# Phase stability window of two-surface multipactor

Two-surface multipactor is the multiplication of electrons that cross a gap in step with a radio-frequency field and release secondary electrons at each wall in turn. On this page a *resonance* is a trajectory whose return flight is the mirror image of its outward flight. A resonance is *phase stable* if a small error in the launch time shrinks from one transit to the next.

## Model and conventions

- Two parallel plates lie at $x=0$ and $x=d$. The plate at $x=d$ has the potential $V\sin\omega t$ relative to the other, where $V>0$ is the peak amplitude and $\omega=2\pi f$. The field between the plates is uniform.
- The electron has mass $m$ and charge $-q$, with $q>0$. It moves non-relativistically along $x$. The model contains no gas collisions, magnetic force, space charge or image force.
- An impact releases secondary electrons without delay, along the surface normal, all with the same emission speed $v_0$.
- The phase is $\theta=\omega t$. The launch phase $\varphi$, with $-\pi<\varphi\le\pi$, is counted from the instant at which the force turns from pushing electrons into the emitting plate to pulling them away from it. Angles in formulas are in radians.

The scaled position, voltage and emission speed are

$$
\xi=\frac{x}{d},\qquad a=\frac{V}{V_*},\qquad \beta=\frac{v_0}{\omega d},\qquad\text{with}\quad V_*=\frac{m\omega^2d^2}{q}. \tag{1}
$$

A prime means differentiation with respect to $\theta$, so the physical velocity is $\omega d\,\xi'$.

## Problem 1. The trajectory and the phase map

Find the velocity and position of an electron launched from $x=0$ at phase $\varphi$. Show that the same formulas describe a secondary electron from the opposite plate, and write the rule that takes one launch phase to the next.

**Solution.** The field is $E_x=-(V/d)\sin\omega t$, so Newton's law reads $m\ddot x=(qV/d)\sin\omega t$. In the variables of (1) it becomes

$$
\xi''=a\sin\theta ,
$$

with $\xi=0$ and $\xi'=\beta$ at $\theta=\varphi$. Two integrations give

$$
\xi'=a(\cos\varphi-\cos\theta)+\beta , \tag{2}
$$

$$
\xi(\theta,\varphi)=a\left[(\theta-\varphi)\cos\varphi+\sin\varphi-\sin\theta\right]+\beta(\theta-\varphi). \tag{3}
$$

The motion is an oscillation of amplitude $a$ added to a drift of velocity $a\cos\varphi+\beta$, which the launch phase fixes. For an electron that crosses the gap, the arrival phase $\theta_a(\varphi)$ is the first solution of $\xi(\theta_a,\varphi)=1$.

For the return flight, measure the distance from the opposite plate, $\eta=1-\xi$, and shift the phase to $\tilde\theta=\theta-N\pi$ with an integer $N$. Then

$$
\eta''=-a\sin(\tilde\theta+N\pi)=(-1)^{N+1}a\sin\tilde\theta .
$$

For odd $N$ this is the original equation of motion, with the same initial distance and speed. A secondary born at $\theta_a$ therefore follows (2) and (3) with the launch phase $\theta_a-N\pi$. Successive generations are linked by the phase map

$$
\varphi_{n+1}=P(\varphi_n),\qquad P(\varphi)=\theta_a(\varphi)-N\pi,\qquad N=1,3,5,\dots \tag{4}
$$

A resonance of order $N$ is a fixed point of this map. Each of its transits lasts $N$ half periods.

## Problem 2. The resonance condition and the allowed phases

Find the relation between voltage and launch phase at a resonance of order $N$. For zero emission speed, find the phases at which the electron leaves its plate, stays inside the gap during the flight, and strikes the opposite plate with non-zero speed.

**Solution.** Put $\theta=\varphi+N\pi$ in (3). Since $N$ is odd, $\sin\theta=-\sin\varphi$, and the condition $\xi=1$ becomes

$$
a\,R_N(\varphi)=1-N\pi\beta,\qquad R_N(\varphi)=N\pi\cos\varphi+2\sin\varphi . \tag{5}
$$

The two terms of $R_N$ combine into a single cosine:

$$
R_N(\varphi)=\sqrt{N^2\pi^2+4}\,\cos(\varphi-\varphi_c),\qquad \varphi_c=\arctan\frac{2}{N\pi}. \tag{6}
$$

Equation (5) fixes the end point of the flight. The three further requirements are now imposed with $\beta=0$.

*Departure.* Expanding (3) in $s=\theta-\varphi$ gives

$$
\xi=a\left[\tfrac12 s^2\sin\varphi+\tfrac16 s^3\cos\varphi+\dots\right].
$$

For $\sin\varphi<0$ the electron is pushed into its own plate. At $\varphi=0$ the cubic term carries it into the gap, and at $\varphi=\pi$ the cubic term has the wrong sign. Departure thus requires $0\le\varphi<\pi$.

*Arrival.* At $\theta=\varphi+N\pi$, equation (2) gives $\xi'=2a\cos\varphi$. An electron that reaches the far plate from inside the gap with non-zero speed has $\xi'>0$. Together with the departure condition this leaves

$$
0\le\varphi<\frac{\pi}{2}. \tag{7}
$$

*No earlier contact.* By (2) the velocity vanishes at $\theta=2\pi k\pm\varphi$ with integer $k$. For phases in (7), the zeros inside the flight have $1\le k\le(N-1)/2$, so there are none for $N=1$. For $\varphi>0$ the points $2\pi k+\varphi$ are minima of the position and the points $2\pi k-\varphi$ are maxima; for $\varphi=0$ they merge into momentary stops. Equations (3) and (5) give

$$
\xi(2\pi k+\varphi,\varphi)=2\pi k\,a\cos\varphi>0,
$$

$$
1-\xi(2\pi k-\varphi,\varphi)=a\left[(N-2k)\pi+2\varphi\right]\cos\varphi>0 .
$$

The minima stay clear of the first plate and the maxima stay short of the second. Every phase in (7) therefore gives a valid resonance at the voltage $V=V_*/R_N(\varphi)$.

## Problem 3. The error multiplier

An electron is launched with a small phase error $\epsilon_0$ relative to a resonance. Find the error after $n$ transits and the condition for phase stability at zero emission speed.

**Solution.** At fixed voltage, neighbouring launches obey the same arrival condition $\xi(\theta_a,\varphi)=1$. Differentiating it gives

$$
\frac{\partial\xi}{\partial\theta}\,d\theta_a+\frac{\partial\xi}{\partial\varphi}\,d\varphi=0 .
$$

The first partial derivative is the velocity (2). In the second, the two terms in $\cos\varphi$ cancel:

$$
\frac{\partial\xi}{\partial\varphi}=-a(\theta-\varphi)\sin\varphi-\beta .
$$

Where the impact velocity is non-zero, the implicit function theorem gives the slope of the phase map,

$$
\frac{dP}{d\varphi}=\frac{a(\theta_a-\varphi)\sin\varphi+\beta}{a(\cos\varphi-\cos\theta_a)+\beta}. \tag{8}
$$

Its value at a resonance is the multiplier $G$. With $\theta_a=\varphi+N\pi$ and $\beta=0$,

$$
G=\frac{N\pi}{2}\tan\varphi . \tag{9}
$$

Each factor in (9) can be traced along the flight. An electron launched late by $\epsilon$ misses the velocity increment $a\epsilon\sin\varphi$. It carries that deficit over a phase interval $N\pi$ and falls behind by the distance $N\pi a\epsilon\sin\varphi$. It covers this distance at the impact velocity $2a\cos\varphi$, and so arrives late by $G\epsilon$.

To first order in the error, $\epsilon_{n+1}=G\epsilon_n$, so that $\epsilon_n=G^n\epsilon_0$. Small errors decay for $|G|<1$ and grow for $|G|>1$. The condition for linear stability at zero emission speed is

$$
|\tan\varphi|<\frac{2}{N\pi}, \tag{10}
$$

which is $|\varphi|<\varphi_c$. The departure condition in (7) removes the negative half of this interval. The **phase stability window** is

$$
0\le\varphi<\varphi_c=\arctan\frac{2}{N\pi}. \tag{11}
$$

At the end point $\varphi=0$, stability refers to positive errors, since an electron launched earlier does not leave the plate.

## Problem 4. The voltage band and the impact energy

For zero emission speed, convert the window (11) into a band of voltages. Find the resonant phases at a given voltage, decide what happens at each edge, and give the impact energy across the band.

**Solution.** By (6), $R_N$ rises monotonically across the window, from $N\pi$ at $\varphi=0$ to its maximum $\sqrt{N^2\pi^2+4}$ at $\varphi_c$. The resonant voltage $V_*/R_N$ falls accordingly, and the stable band is

$$
\boxed{\;V_{\min}=\frac{m\omega^2d^2}{q\sqrt{N^2\pi^2+4}}\;<\;V\;\le\;\frac{m\omega^2d^2}{qN\pi}=V_{\max}\;} \tag{12}
$$

This result rests on a uniform field, collisionless non-relativistic motion under that field alone, prompt emission at zero speed, and a transit of $N$ half periods in each direction.

With (6), the resonance condition reads $\cos(\varphi-\varphi_c)=V_{\min}/V$. Inside the band it has the two roots

$$
\varphi_s=\varphi_c-\arccos\frac{V_{\min}}{V},\qquad \varphi_u=\varphi_c+\arccos\frac{V_{\min}}{V}. \tag{13}
$$

By (9), the root $\varphi_s$ has $0\le G<1$ and is stable, while $\varphi_u$ has $G>1$ and is unstable.

*Lower edge.* As $V$ falls to $V_{\min}$, the roots merge at $\varphi_c$, where $G=1$. An electron launched slightly after $\varphi_c$ then has $aR_N<1$. It is still short of the wall after $N$ half periods, so its delay increases, and the edge is excluded from the band. Below $V_{\min}$ no resonance of order $N$ exists.

*Upper edge.* At $V_{\max}$ the stable root reaches $\varphi_s=0$, where $G=0$. At higher voltage this root is negative and the electron cannot depart. The lower edge is thus set by the loss of the fixed point, and the upper edge by the direction of the force at launch.

The ratio of the edges is

$$
\frac{V_{\max}}{V_{\min}}=\sqrt{1+\frac{4}{N^2\pi^2}},
$$

so the relative width $V_{\max}/V_{\min}-1$ behaves as $2/(N\pi)^2$ for large $N$. The bands of orders $N$ and $N+2$ do not overlap, because $(N+2)^2\pi^2>N^2\pi^2+4$. Since $V_*=4\pi^2m(fd)^2/q$, both edges depend on frequency and gap through $(fd)^2$.

*Impact energy.* The impact speed is $2a\omega d\cos\varphi$. With $m\omega^2d^2=qV_*$ and $a=1/R_N$, the kinetic energy at impact is

$$
W=2qV_*\,a^2\cos^2\varphi=\frac{2qV_*}{(N\pi+2\tan\varphi)^2}. \tag{14}
$$

Along the stable branch $\varphi$ falls as $V$ rises, so $W$ increases with voltage. Its values at the two edges are

$$
W_{\min}=\frac{2N^2\pi^2\,qV_*}{(N^2\pi^2+4)^2},\qquad W_{\max}=\frac{2qV_*}{N^2\pi^2}. \tag{15}
$$

## Problem 5. Errors of finite size

Take $N=1$, zero emission speed and a voltage inside the band (12). Show, without linearising, that every launch phase in $0\le\varphi<\varphi_u$ leads to a sequence of phases that converges to $\varphi_s$.

**Solution.** For $N=1$ we have $\tan\varphi_c=2/\pi<1$. Equation (13) with $\varphi_s\ge0$ then gives $\varphi_u\le2\varphi_c<\pi/2$.

*The electron arrives.* By (2), it moves forward throughout $\varphi<\theta<2\pi-\varphi$. Without the far plate it would reach

$$
\xi_{\rm turn}(\varphi)=2a\left[(\pi-\varphi)\cos\varphi+\sin\varphi\right],\qquad \frac{d\xi_{\rm turn}}{d\varphi}=-2a(\pi-\varphi)\sin\varphi\le0 .
$$

The electron launched at $\varphi_u$ is resonant and passes $\xi=1$ while still moving forward, so $\xi_{\rm turn}(\varphi_u)>1$. Earlier launches reach at least as far. All of them strike the far plate with positive velocity, and $P$ is continuous on $0\le\varphi\le\varphi_u$.

*The map preserves order.* In (8) with $\beta=0$, the denominator is the positive impact velocity and the numerator is positive for $\varphi>0$. Hence $P$ is strictly increasing on this interval.

*The map moves phases toward the stable root.* Half a period after launch, (3) gives the position $aR_1(\varphi)$. For $\varphi<\varphi_s$ this is less than 1, so the electron arrives late and $P(\varphi)>\varphi$. For $\varphi_s<\varphi<\varphi_u$ it exceeds 1, so the electron has arrived early and $P(\varphi)<\varphi$. Because $P$ is increasing and $P(\varphi_s)=\varphi_s$, no step crosses $\varphi_s$:

$$
\varphi<P(\varphi)<\varphi_s\quad\text{for }0\le\varphi<\varphi_s,
$$

$$
\varphi_s<P(\varphi)<\varphi\quad\text{for }\varphi_s<\varphi<\varphi_u .
$$

Each sequence is monotonic and bounded, so it converges. By continuity its limit is a fixed point, and the inequalities identify that point as $\varphi_s$. Launches spread over the fraction $\varphi_u/2\pi$ of a period are therefore gathered into a single sheet of electrons.

## Problem 6. A fixed, non-zero emission speed

Repeat the linear analysis for $0<N\pi\beta<1$, considering phases with $|\varphi|<\pi/2$. Give a sufficient condition for the trajectories to stay inside the gap.

**Solution.** At a resonance, (8) gives

$$
G=\frac{N\pi a\sin\varphi+\beta}{2a\cos\varphi+\beta}, \tag{16}
$$

with a positive denominator. The condition $G<1$ reduces to $N\pi\sin\varphi<2\cos\varphi$, since $\beta$ cancels. The upper phase limit is therefore still $\varphi_c$.

The condition $G>-1$ reads $a(N\pi\sin\varphi+2\cos\varphi)+2\beta>0$. Insert $a=(1-N\pi\beta)/R_N$ from (5) and multiply by $R_N$, which is positive at a resonance. The result is

$$
2\cos\varphi+K\sin\varphi>0,\qquad K=N\pi-(N^2\pi^2-4)\beta .
$$

The premise $N\pi\beta<1$ gives $K>4/(N\pi)$, so $K$ is positive. The stability interval is

$$
\varphi_-<\varphi<\varphi_c,\qquad \varphi_-=-\arctan\frac{2}{K}. \tag{17}
$$

For $\beta=0$ we have $K=N\pi$ and recover (10). The bound on $K$ also gives $\tan\varphi_->-N\pi/2$, so $R_N$ is positive and increasing across (17). The corresponding voltages are

$$
\frac{(1-N\pi\beta)V_*}{\sqrt{N^2\pi^2+4}}<V<\frac{(1-N\pi\beta)V_*}{R_N(\varphi_-)}. \tag{18}
$$

An electron emitted with finite speed can depart against the force, so negative phases need a new test. Write (2) as $\xi'=a\,[C(\varphi)-\cos\theta]$, where

$$
C(\varphi)=\cos\varphi+\frac{\beta}{a}=\cos\varphi+\frac{\beta R_N(\varphi)}{1-N\pi\beta}. \tag{19}
$$

If $C>1$, the velocity stays positive and the electron crosses without touching either plate early. On the interval (17), $C$ is positive and $d^2C/d\varphi^2=-C$, so $C$ is concave and takes its smallest value at an end. It is sufficient to check $C(\varphi_-)>1$ and $C(\varphi_c)>1$ for the whole band (18) to consist of valid resonances.

## Problem 7. First-order resonance in a copper gap

Two copper plates are 1 cm apart and are driven at 100 MHz. Take $N=1$.

(a) Find the phase window, the voltage band and the impact energies for zero emission speed.

(b) At an amplitude of 65 V, find both resonant phases and their multipliers. Follow a launch at 40° through six transits.

(c) Find the stable band for a model wall with an assumed emission energy of 2 eV.

**Solution.** (a) The voltage scale (1) is $V_*$ = 224 V, and each transit lasts $1/(2f)$ = 5 ns. By (11) the window runs from zero to $\varphi_c$ = 32.5°, which corresponds to the first 0.902 ns after the force turns outward. Equations (9), (12) and (15) give the edges:

| Quantity | Lower edge (excluded) | Upper edge |
|---|---|---|
| Peak voltage (V) | 60.3 | 71.4 |
| Launch phase (degrees) | 32.5 | 0 |
| Multiplier $G$ | 1 | 0 |
| Impact energy (eV) | 23.0 | 45.5 |

The upper edge lies 18.5 % above the lower one. No property of copper enters these values, because with $v_0=0$ the phase map contains no wall parameter.

(b) The amplitude lies inside the band and corresponds to $a$ = 0.290. Equation (13) gives $\varphi_s$ = 10.49° and $\varphi_u$ = 54.47°. By (9) their multipliers are 0.291 and 2.20, respectively.

Which launch phases are resonant at a given voltage, and which of them is stable? The plot shows the resonant voltage $V_*/R_1(\varphi)$ of the 1 cm gap at 100 MHz for zero emission speed, which falls across the stability window from $V_{\max}$ at $\varphi=0$ to $V_{\min}$ at $\varphi_c$ and then rises again. The line at 65 V cuts the curve at the stable root $\varphi_s$ to the left of $\varphi_c$ and at the unstable root $\varphi_u$ to the right, and the two roots merge as the voltage is lowered to $V_{\min}$.

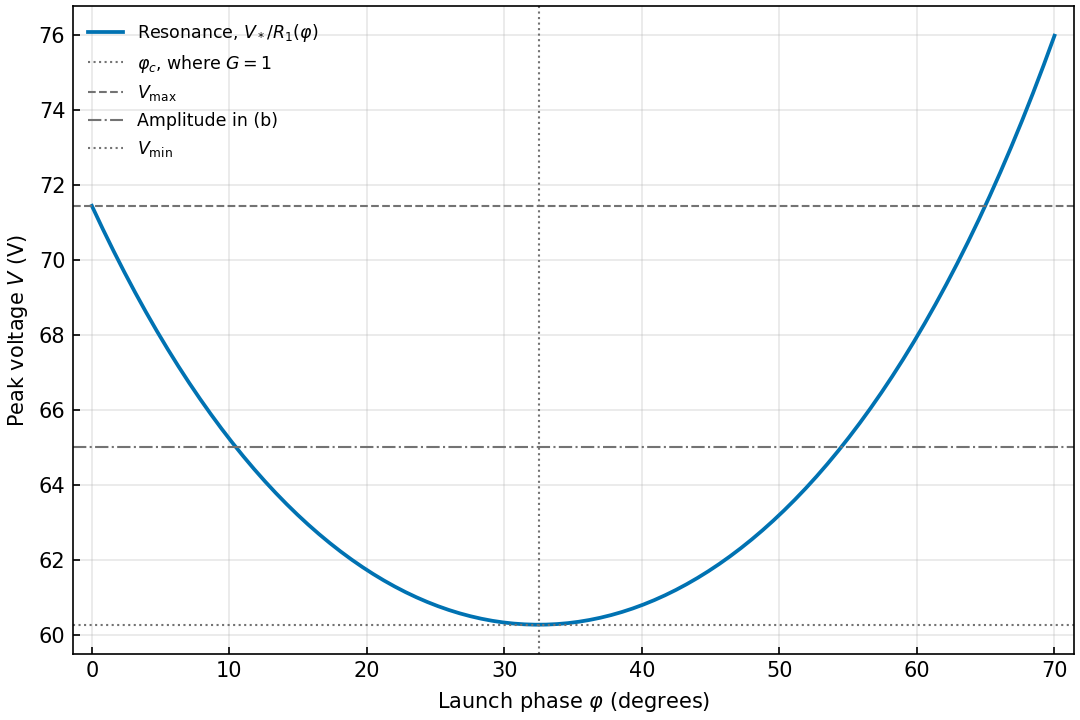

The given launch phase lies between the two roots, so by Problem 5 the sequence decreases toward $\varphi_s$. Setting $\theta_a=\pi+\varphi_{n+1}$ in (3), each step is the solution of

$$
a\left[(\pi+\varphi_{n+1}-\varphi_n)\cos\varphi_n+\sin\varphi_n+\sin\varphi_{n+1}\right]=1
$$

on the forward part of the flight. With the error defined as $\epsilon_n=\varphi_n-\varphi_s$, the steps are:

| $n$ | $\varphi_n$ (degrees) | $\epsilon_n$ (degrees) | $\epsilon_n/\epsilon_{n-1}$ |
|---|---|---|---|
| 0 | 40.00 | 29.51 | – |
| 1 | 31.32 | 20.83 | 0.706 |
| 2 | 22.45 | 11.96 | 0.574 |
| 3 | 15.89 | 5.40 | 0.451 |
| 4 | 12.45 | 1.96 | 0.363 |
| 5 | 11.11 | 0.62 | 0.317 |
| 6 | 10.68 | 0.19 | 0.299 |

As the error shrinks, the ratio of successive errors approaches the multiplier 0.291 of the stable root. In this linear regime the error falls by a factor $e$ in the time $\tau_\varphi=-1/(2f\ln G)$ = 4.05 ns. The interval $0\le\varphi<\varphi_u$ that feeds the resonance covers 15.1 % of a period.

(c) The assumed emission energy $mv_0^2/2$ gives $\beta$ = 0.133, so $\pi\beta$ = 0.419 is below 1 and Problem 6 applies. Then $K$ = 2.36, and (17) gives $\varphi_-$ = -40.3°. The test (19) yields $C(\varphi_-)$ = 1.016 and $C(\varphi_c)$ = 1.700. Both exceed 1, so every trajectory in the interval is valid.

By (18), the stable band of this model wall runs from 35.0 V to 118 V. It extends beyond the band of part (a) on both sides, and its upper edge is now set by $G=-1$. The edges in (12) are therefore specific to the premise of zero emission speed.

## Problem 8. Multiplication in the copper gap

Return to zero emission speed in the gap of Problem 7.

(a) Take the walls to be copper (100) faces in their electronic ground state, with the work function $\Phi$ = 4.73 eV (compiled value, Patra 2017). Does energy conservation allow an impact to return more electrons than it brings?

(b) Let $\delta$ be the mean number of electrons emitted per impact. For a model wall, assume $\delta=W/W_1$ over the energies of the band, with an assumed crossover energy $W_1$ = 30 eV. Find the voltages at which a phase-stable population grows, and its growth time at 65 V.

**Solution.** (a) Measure energies from the vacuum level, so that the incident electron brings the energy $W$. If $\nu$ electrons leave, the metal has lost $\nu-1$ electrons on balance, at a cost of at least $\Phi$ each. The emitted electrons have non-negative kinetic energy, so

$$
W\ge(\nu-1)\,\Phi .
$$

Two electrons for one thus require $W\ge\Phi$. Throughout the band the impact energy exceeds $W_{\min}$ = 23.0 eV, which is 4.87 times the work function. Energy conservation allows multiplication at every voltage in the band. This is a necessary condition, and the growth rate depends on the yield.

(b) A population at the stable phase is multiplied by $\delta$ at each transit, so it grows when $W>W_1$. The assumed $W_1$ lies between $W_{\min}$ and $W_{\max}$, which puts the threshold inside the band. Solving (14) for the phase, with $N=1$, gives the growth condition

$$
\tan\varphi<\tan\varphi_{\rm th}=\frac12\left(\sqrt{\frac{2qV_*}{W_1}}-\pi\right).
$$

The threshold phase is $\varphi_{\rm th}$ = 20.0°, and the threshold voltage is $V_{\rm th}=V_*/R_1(\varphi_{\rm th})$ = 61.7 V.

At 65 V, equation (14) gives $W$ = 36.4 eV, so the model yield is $\delta$ = 1.21. After $n$ transits the population has grown by $\delta^n$. It therefore rises by a factor $e$ in the time $\tau_g=1/(2f\ln\delta)$ = 25.9 ns. This is longer than $\tau_\varphi$, so small phase errors decay faster than the population grows. The threshold and the growth time rest on the assumed yield and belong to the model wall.

For zero emission speed, the first-order resonance of the 1 cm copper gap at 100 MHz is phase stable for peak voltages above **60.3 V** and up to **71.4 V**. With the model yield, the part of this band above 61.7 V sustains a growing multipactor discharge.